# Can a uniformly doped 1.5 µm SOI film hold 200 V?

## Question

I am designing the drift region of a lateral n-channel power MOSFET on SOI. The n-type film is 1.5 µm thick and lies on 2 µm of buried oxide. The drift length is 10 µm. The p-body and the substrate under the oxide are at zero volts, and the drain should go to 200 V.

My model parameters are assumed: relative permittivities of 12 for the film and 4 for the oxide, a critical field of 35 V/µm, and an electron mobility of 1000 cm²/(V s). I count breakdown as the point where the lateral field at the top surface reaches the critical field.

Can uniform doping reach 200 V, and which doping does it take? What changes if the doping rises linearly towards the drain?

## Answer

Yes, within your model uniform doping reaches 200 V. A factor lost at the oxide interface turns this into a "no", so I start with the attempt that loses it.

**Conventions.** $x$ runs from the body ($x=0$) to the drain ($x=L$), and $y$ runs down from the top surface. The film has thickness $t_s$ and permittivity $\varepsilon_s$, the oxide $t_{ox}$ and $\varepsilon_{ox}$. The film is fully depleted, no vertical field crosses its top surface, and built-in potentials and oxide charge are set to zero. The surface potential is $\varphi(x)$, and $F=d\varphi/dx$ is the lateral field strength, counted positive when the field points towards the body.

### Wrong attempt: do not use its results

Take a parabolic potential through the film,

$$\psi(x,y)=\varphi(x)-a(x)\,y^2 .$$

Its downward field is $2ay$. At the bottom of the film this is set equal to the field in the oxide:

$$2a\,t_s=\frac{\varphi-a\,t_s^2}{t_{ox}}\qquad\text{(W)}$$

Hence $\varphi=2a\lambda_w^2$ with

$$\lambda_w^2=t_s\left(\frac{t_s}{2}+t_{ox}\right),$$

which gives $\lambda_w$ = 2.03 µm. Poisson's equation at $y=0$ becomes

$$\varphi''-\frac{\varphi}{\lambda_w^2}=-\frac{qN}{\varepsilon_s}.$$

With $\varphi(0)=0$, $\varphi(L)=V$ and uniform $N$, the field peaks at both ends. The peaks are equal when $N_w=\varepsilon_sV/(2q\lambda_w^2)$, which is 1.61 × 10¹⁶ cm⁻³ at 200 V. Each peak is then

$$F_{\text{end}}=\frac{V}{2\lambda_w}\coth\frac{L}{2\lambda_w},$$

or 50.0 V/µm, above the critical field. The attempt predicts breakdown at 140 V. Even an unlimited drift length would give no more than $2\lambda_wF_c$ = 142 V, where $F_c$ is the critical field. It concludes that uniform doping cannot reach 200 V in this stack. **That conclusion is wrong.**

### The symptom

Imagine the same film and doping with a very long drift region. Far from both ends $\varphi''$ vanishes, so the attempt puts the surface potential at $qN_w\lambda_w^2/\varepsilon_s=V/2$, or 100 V.

That plateau can be calculated without any $\lambda$. With no lateral variation, Gauss's law sends the whole film charge $qN_wt_s$ per unit area into the oxide as displacement. The two voltage drops are

- in the film, $qN_wt_s^2/(2\varepsilon_s)$ = 27.3 V;
- in the oxide, $qN_wt_st_{ox}/\varepsilon_{ox}$ = 218 V.

They add up to 245 V, not 100 V. The sum even exceeds the drain voltage. Since the one-dimensional sum uses the same charge and the same layers, the fault must lie in $\lambda_w$.

### The faulty line

Line (W) equates the electric fields on the two sides of the interface. Without interface charge, the continuous quantity is the normal displacement $\varepsilon E_y$. The line should read

$$\varepsilon_s\,2a\,t_s=\varepsilon_{ox}\,\frac{\varphi-a\,t_s^2}{t_{ox}} .$$

The missing ratio $\varepsilon_s/\varepsilon_{ox}$ is 3.0 in your model.

### The mended derivation

**The length scale.** Solving the corrected line for $\varphi$ gives $\varphi=2a\lambda^2$ with

$$\lambda^2=t_s\left(\frac{t_s}{2}+\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}\right).$$

At $y=0$, Poisson's equation reads $\varphi''-2a=-qN/\varepsilon_s$, so

$$\varphi''-\frac{\varphi}{\lambda^2}=-\frac{qN(x)}{\varepsilon_s}.$$

Now $\lambda$ = 3.18 µm. The plateau $qN\lambda^2/\varepsilon_s$ equals the sum of the film and oxide drops, so the symptom is gone.

**Uniform doping.** Write $P=qN\lambda^2/\varepsilon_s$. The solution with $\varphi(0)=0$ and $\varphi(L)=V$ is

$$\varphi=P+\frac{(V-P)\sinh(x/\lambda)-P\sinh((L-x)/\lambda)}{\sinh(L/\lambda)},$$

and its slope is

$$F(x)=\frac{P\cosh((L-x)/\lambda)+(V-P)\cosh(x/\lambda)}{\lambda\sinh(L/\lambda)} .$$

For $0\le P\le V$ this is a positive, convex function of $x$, so its maximum lies at an end. Adding the two end values eliminates $P$:

$$F(0)+F(L)=\frac{V}{\lambda}\coth\frac{L}{2\lambda}.$$

The doping shifts field from one end to the other but leaves the sum unchanged. The larger peak is therefore smallest when both are equal, which requires $P=V/2$:

$$N=\frac{\varepsilon_sV}{2q\lambda^2},\qquad BV=2\lambda F_c\tanh\frac{L}{2\lambda}.$$

Here $BV$ is the highest breakdown voltage that uniform doping allows, with the doping balanced at that voltage. For $L\gg\lambda$ it saturates at $2\lambda F_c$.

For your film, balancing at 200 V takes $N$ = 6.55 × 10¹⁵ cm⁻³. The end peaks are 34.3 V/µm, below the critical field. So the film holds 200 V, and the formula for $BV$ gives 204 V.

Breakdown voltage $BV$ is plotted against drift length for uniform doping balanced at each $BV$, with $t_s$ = 1.5 µm, $t_{ox}$ = 2 µm, relative permittivities of 12 and 4, and $F_c$ = 35 V/µm held fixed. The corrected curve crosses 200 V at a drift length of 9.30 µm and then flattens towards $2\lambda F_c$. The curve from the wrong attempt levels off below 200 V, so there no drift length would seem to be enough.

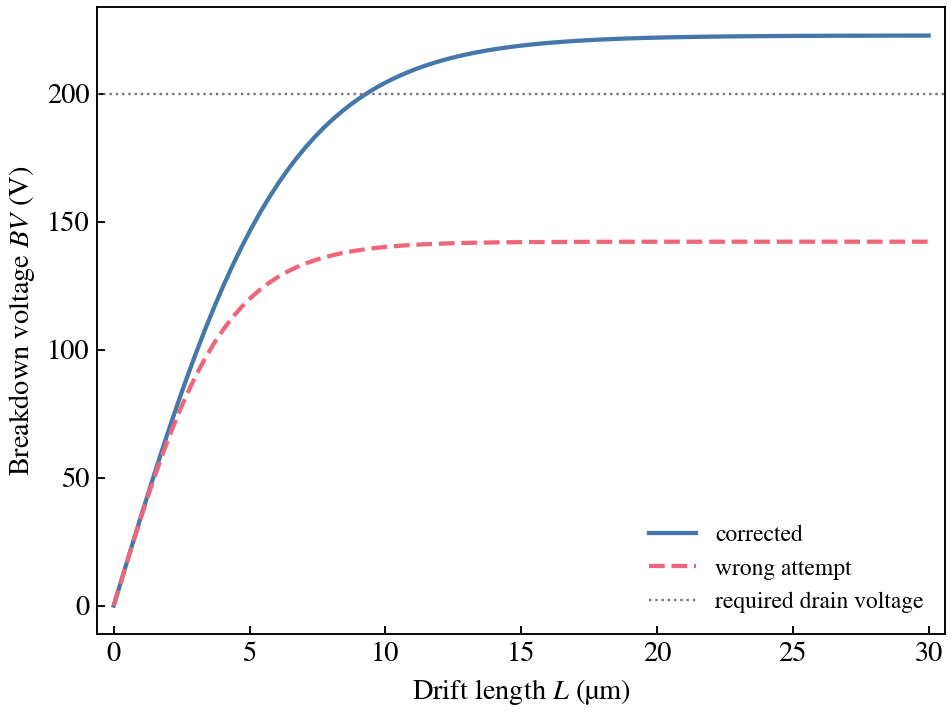

**Linearly graded doping.** A uniform field means $\varphi=Vx/L$. Then $\varphi''=0$, and the equation for $\varphi$ fixes the doping:

$$N(x)=\frac{\varepsilon_sV}{q\lambda^2}\,\frac{x}{L}.$$

This is Merchant's linear profile. The potential

$$\psi=\frac{Vx}{L}\left(1-\frac{y^2}{2\lambda^2}\right)$$

satisfies the two-dimensional Poisson equation at every depth in the film, provided that the drain face at $x=L$ follows the same parabola in $y$.

The profile starts from zero doping, which would make the on-resistance diverge. Let it start from $N_1>0$ instead and rise linearly to $N_2=\varepsilon_sV/(q\lambda^2)$. With $V_1=q\lambda^2N_1/\varepsilon_s$ the field becomes

$$F(x)=\frac{V-V_1}{L}+\frac{V_1}{\lambda}\,\frac{\cosh((L-x)/\lambda)}{\sinh(L/\lambda)},$$

which is largest at $x=0$.

For the on-state, let the whole film thickness conduct with constant mobility $\mu$. A slice $dx$ of a device of width $W$ has resistance $dx/(q\mu t_sWN)$. Integrating over the drift region and multiplying by its area $LW$ gives

$$R_{sp}=\frac{L^2\ln(N_2/N_1)}{q\mu t_s(N_2-N_1)} .$$

For uniform doping the same integral gives $R_{sp}=L^2/(q\mu t_sN)$.

To compare the profiles, make each drift region just long enough for its peak field to equal the critical field at 200 V. For the graded one, take an assumed ratio $N_1/N_2$ = 0.1.

| Profile | Drift length (µm) | $R_{sp}$ (mΩ cm²) |
|---|---:|---:|
| uniform | 9.30 | 5.49 |
| linearly graded | 6.32 | 3.25 |

In this model the graded region is shorter and has the lower specific resistance.

### How large the error was

For your uniformly doped film with its 10 µm drift region:

| Quantity | With the slip | Corrected |
|---|---:|---:|
| $\lambda$ (µm) | 2.03 | 3.18 |
| balanced doping at 200 V (cm⁻³) | 1.61 × 10¹⁶ | 6.55 × 10¹⁵ |
| end field at 200 V (V/µm) | 50.0 | 34.3 |
| breakdown voltage (V) | 140 | 204 |
| limit for a long drift region (V) | 142 | 223 |
| $R_{sp}$ at the balanced doping (mΩ cm²) | 2.59 | 6.35 |

The slip makes the breakdown voltage 31 % too low. The doping comes out too high by the factor

$$\frac{\lambda^2}{\lambda_w^2}=\frac{t_s/2+(\varepsilon_s/\varepsilon_{ox})\,t_{ox}}{t_s/2+t_{ox}},$$

which is 2.45 here. The specific resistance at fixed length comes out too low by the same factor, and the slope of the linear profile too steep by it.

The wrong doping also spoils the device itself. Put $N_w$ into the corrected solution at 200 V, and the slope of $\varphi$ at the drain is negative: the potential inside the film would rise above that of the drain. Electrons would then enter from the drain, so the film cannot be fully depleted at 200 V. The doping to use for the uniform film is 6.55 × 10¹⁵ cm⁻³.